\section*{Optimal local interaction from the Peierls--Feynman--Bogoliubov principle}

\subsection*{Statement}

Take $N$ electrons on $L$ sites, with one orbital per site and $2\le N\le 2L-2$, in the canonical ensemble at finite $\beta=1/k_BT>0$. The extended Hubbard Hamiltonian and a trial Hamiltonian with a purely local interaction $u$ are
\begin{equation}
H=K+U\hat D+\frac12\sum_{i\ne j}V_{ij}\,n_in_j ,\qquad H^*(u)=K+u\hat D .
\label{eq:models}
\end{equation}
Here $K=-\sum_{i\ne j,\sigma}t_{ij}c^\dagger_{i\sigma}c_{j\sigma}$ is the hopping, $n_i=n_{i\uparrow}+n_{i\downarrow}$, and $\hat D=\sum_i n_{i\uparrow}n_{i\downarrow}$ counts doubly occupied sites. The matrices $t_{ij}$ and $V_{ij}$ are real and symmetric. All sites are equivalent: any site can be mapped onto any other by a permutation that leaves both matrices unchanged.

Let $F$ and $F^*(u)$ be the free energies of $H$ and $H^*(u)$, and let $\langle\dots\rangle_u$ be the thermal average with $H^*(u)$. The Peierls--Feynman--Bogoliubov inequality reads
\begin{equation}
F\le\Phi(u)\equiv F^*(u)+\langle H-H^*(u)\rangle_u ,
\label{eq:bound}
\end{equation}
with equality if and only if $H-H^*(u)$ is a constant on the $N$-electron space. The optimal local interaction $U^*$ is the value of $u$ that minimises $\Phi$.

\textbf{General result.} A minimum at finite $U^*$ satisfies
\begin{equation}
U^*=U-\bar V(U^*),\qquad \bar V(u)=\sum_{j\ne0}w_j(u)\,V_{0j},\qquad
w_j(u)=\frac{\partial_u\langle n_0n_j\rangle_u}{\sum_{k\ne0}\partial_u\langle n_0n_k\rangle_u}.
\label{eq:main}
\end{equation}
The weights add up to one. Since they depend on $u$, Eq.~\eqref{eq:main} is a self-consistency condition. If they vanish beyond the nearest neighbours, and these share one interaction $V_{01}$, it reduces to $U^*=U-V_{01}$.

\textbf{Dimer.} For $L=N=2$, with $t_{01}=t>0$ and $V_{01}=V$, the bound has a single minimum at every temperature, and there it is an equality:
\begin{equation}
U^*=U-V,\qquad \Phi(U^*)=F .
\label{eq:dimer}
\end{equation}
This is the smallest case, because an intersite interaction needs two sites and two electrons.

\subsection*{Proof of the general result}

Write $D(u)=\langle\hat D\rangle_u$, and let a prime denote $\partial_u$. With equivalent sites,
\begin{equation}
\Phi(u)=F^*(u)+(U-u)D(u)+\frac L2\sum_{j\ne0}V_{0j}\langle n_0n_j\rangle_u .
\label{eq:phi}
\end{equation}
The Hellmann--Feynman theorem gives $\partial_uF^*=D$. This cancels the term $-D$ that comes from differentiating the factor $U-u$, and leaves
\begin{equation}
\Phi'=(U-u)D'+\frac L2\sum_{j\ne0}V_{0j}\,\partial_u\langle n_0n_j\rangle_u .
\label{eq:dphi}
\end{equation}

At fixed filling, $\langle n_0\rangle_u=N/L$ and $\sum_j\langle n_0n_j\rangle_u=N^2/L$ do not depend on $u$. The identity $n_0^2=n_0+2n_{0\uparrow}n_{0\downarrow}$ turns the term $j=0$ into $(N+2D)/L$. Differentiation gives the sum rule
\begin{equation}
\sum_{j\ne0}\partial_u\langle n_0n_j\rangle_u=-\frac2L\,D' .
\label{eq:sumrule}
\end{equation}
What the density correlation loses on site $0$ therefore reappears on the other sites, and $w_j$ is the signed share of this displaced charge that goes to site $j$. Inserting Eq.~\eqref{eq:sumrule} into Eq.~\eqref{eq:dphi} yields
\begin{equation}
\Phi'(u)=D'(u)\,\bigl[U-u-\bar V(u)\bigr].
\label{eq:factor}
\end{equation}

It remains to show that $D'\ne0$. In terms of the eigenstates $|a\rangle$, energies $E_a$ and Boltzmann probabilities $p_a$ of $H^*(u)$, static linear response gives
\begin{equation}
D'=-\sum_{a,b}\frac{p_a-p_b}{E_b-E_a}\,\bigl|\langle a|\hat D-D|b\rangle\bigr|^2 ,
\label{eq:response}
\end{equation}
where the fraction stands for $\beta p_a$ if $E_a=E_b$. Every fraction is positive. For $2\le N\le2L-2$ there are configurations with different numbers of doubly occupied sites, so $\hat D-D$ is not the zero operator. Hence $D'<0$, the weights are defined, and $\Phi'=0$ is equivalent to Eq.~\eqref{eq:main}.

\subsection*{The dimer in closed form}

The two-electron space has six states. Three form the spin triplet, on which both $K$ and $\hat D$ vanish. The three singlets are
\begin{equation}
|S\rangle=\frac{c^\dagger_{0\uparrow}c^\dagger_{1\downarrow}+c^\dagger_{1\uparrow}c^\dagger_{0\downarrow}}{\sqrt2}\,|\mathrm{vac}\rangle,\qquad
|I_\pm\rangle=\frac{c^\dagger_{0\uparrow}c^\dagger_{0\downarrow}\pm c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}}{\sqrt2}\,|\mathrm{vac}\rangle .
\end{equation}
The state $|I_-\rangle$ is an eigenstate of $H^*(u)$ with energy $u$. The remaining block, in the basis $|S\rangle,|I_+\rangle$, and its eigenvalues are
\begin{equation}
\begin{pmatrix}0&-2t\\-2t&u\end{pmatrix},\qquad
E_\pm=\frac{u\pm R}{2},\qquad R(u)=\sqrt{u^2+16t^2}.
\end{equation}
The partition function, which gives $F^*=-\beta^{-1}\ln Z^*$, and the double occupancy $D=\partial_uF^*$ follow:
\begin{equation}
Z^*=3+e^{-\beta u}+2e^{-\beta u/2}\cosh\frac{\beta R}{2},
\label{eq:Z}
\end{equation}
\begin{equation}
D=\frac1{Z^*}\left[e^{-\beta u}+e^{-\beta u/2}\left(\cosh\frac{\beta R}{2}-\frac uR\sinh\frac{\beta R}{2}\right)\right].
\label{eq:D}
\end{equation}

Squaring $n_0+n_1=N$ gives the operator identity
\begin{equation}
n_0n_1=\tfrac12N(N-1)-\hat D .
\label{eq:identity}
\end{equation}
For $N=2$ it gives $\langle n_0n_1\rangle_u=1-D$, and Eq.~\eqref{eq:phi} becomes
\begin{equation}
\Phi(u)=F^*(u)+(U-V-u)D(u)+V,\qquad \Phi'(u)=(U-V-u)D'(u).
\label{eq:phidimer}
\end{equation}
Because $D'<0$, the bound falls for $u<U-V$ and rises for $u>U-V$, so $U^*=U-V$ is its single minimum. Equation~\eqref{eq:identity} also gives $H=H^*(U-V)+V$. The two Hamiltonians thus have the same eigenstates and the same thermal state, and $F=F^*(U-V)+V=\Phi(U^*)$. This proves Eq.~\eqref{eq:dimer}.

Since $R>|u|$, the level $E_-$ is the nondegenerate ground state. For $T\to0$, therefore, $F^*\to E_-$, and $D$ and $\Phi$ tend to
\begin{equation}
D_0(u)=\frac12\left(1-\frac uR\right),\qquad
\Phi_0(u)=V+\frac{U^*}{2}-\frac{16t^2+uU^*}{2R}.
\label{eq:zero}
\end{equation}
The ground-state energy of $H$ is $E_0=V+(U^*-R^*)/2$, with $R^*=R(U^*)$. With the angles $\theta=\arctan(u/4t)$ and $\theta^*=\arctan(U^*/4t)$, the excess of the bound is
\begin{equation}
\Phi_0(u)-E_0=\frac{R^*}{2}\bigl[1-\cos(\theta-\theta^*)\bigr],
\end{equation}
which is positive unless $u=U^*$.

\subsection*{Numbers}

Take a model of two coupled semiconductor quantum dots with the assumed parameters $t=1$ meV, $U=5$ meV and $V=2$ meV. Then $U^*=3$ meV and $E_0=1.0000$ meV. At $T=4$ K the free energy is $F=0.9474$ meV. The table lists the zero-temperature values of Eq.~\eqref{eq:zero} and the values at this $T$ from Eqs.~\eqref{eq:Z}, \eqref{eq:D} and \eqref{eq:phidimer}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$u$ (meV) & $D_0$ & $\Phi_0$ (meV) & $D$ & $\Phi$ (meV)\\
\hline
1 & 0.379 & 1.1959 & 0.367 & 1.1617\\
2 & 0.276 & 1.0403 & 0.255 & 0.9916\\
3 & 0.200 & 1.0000 & 0.172 & 0.9474\\
4 & 0.146 & 1.0251 & 0.115 & 0.9736\\
5 & 0.110 & 1.0793 & 0.079 & 1.0270\\
\hline
\end{tabular}
\end{center}

Both bounds are lowest in the middle row, where $u=U^*$, and there they equal $E_0$ and $F$. The last row, $u=U$, corresponds to dropping $V$ without adjusting the local interaction. It lowers the ground-state double occupancy from 0.200 to 0.110, and the singlet--triplet splitting $(R-u)/2$ from 1.000 meV to 0.702 meV.

The bound $\Phi$ is plotted against the trial interaction $u$ at $T=0$ and at $T=4$ K, for $t=1$ meV, $U=5$ meV and $V=2$ meV. Each curve touches its exact value, $E_0$ or $F$, at the same point $U^*=3$ meV, and rises more steeply towards smaller $u$ than towards larger $u$. At the unadjusted value $u=U$, the zero-temperature bound lies 0.079 meV above $E_0$.

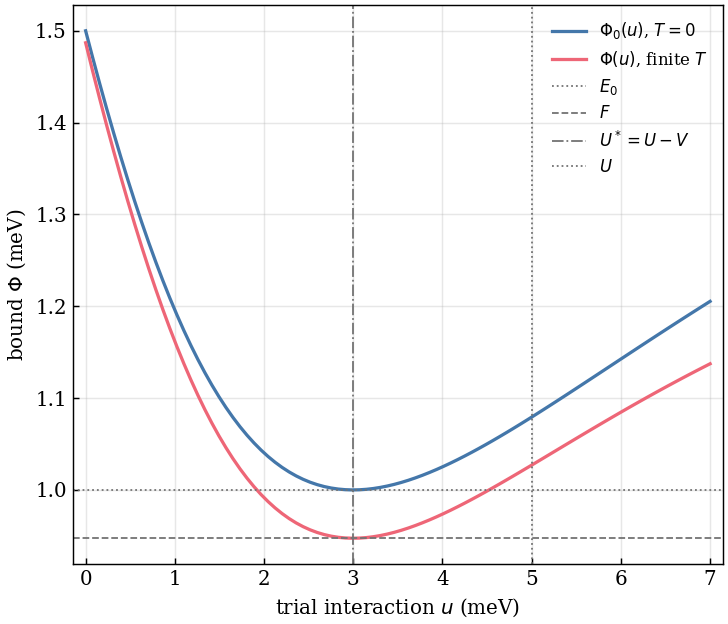

\subsection*{Comparison with the general statement}

\textbf{Weights.} In the dimer $\partial_u\langle n_0n_1\rangle_u=-D'$, which is the sum rule \eqref{eq:sumrule} for $L=2$; at $T=0$ both sides equal $8t^2/R^3$. All displaced charge goes to the one neighbour. Thus $w_1=1$ and $\bar V=V$ for every $u$ and $T$, and Eq.~\eqref{eq:factor} coincides with Eq.~\eqref{eq:phidimer}. The self-consistency condition becomes the explicit nearest-neighbour formula.

\textbf{Equality in the bound.} For two electrons on $L$ sites, $H-H^*(u)$ is diagonal in the occupation basis. Its value is $U-u$ when the electrons share a site, and $V_{ij}$ when they occupy different sites $i$ and $j$. It is constant precisely when every $V_{ij}$ equals $U-u$. The dimer has one pair of sites and meets this condition at $u=U-V$. With unequal $V_{ij}$, a minimum still obeys Eq.~\eqref{eq:main}, but $\Phi(U^*)>F$.

\textbf{Fixed filling.} For any electron number on the dimer, Eq.~\eqref{eq:identity} gives
\begin{equation}
H=H^*(U^*)+\tfrac12VN(N-1).
\end{equation}
The eigenstates agree in every sector, but the added constant rises by $V$ from one electron to two, and by twice as much from two to three. In the Lehmann representation of the one-particle Green's function of the two-electron ground state, $H$ and $H^*(U^*)$ therefore have the same residues. The removal poles of $H$ lie higher by $V$ and its addition poles by twice as much.

The lowest energies of $H$ for one and three electrons are $E(1)=-t$ and $E(3)=U+2\cdot V-t$. The charge gap $\Delta=E(3)+E(1)-2E_0$ and its counterpart $\Delta^*$ for $H^*(U^*)$ are then
\begin{equation}
\Delta=R^*-2t+V,\qquad \Delta^*=R^*-2t .
\end{equation}
For the model parameters they are 5 meV and 3 meV. The optimal local interaction reproduces all excitation energies of the dimer at fixed $N$, and gives a charge gap that is smaller by $V$.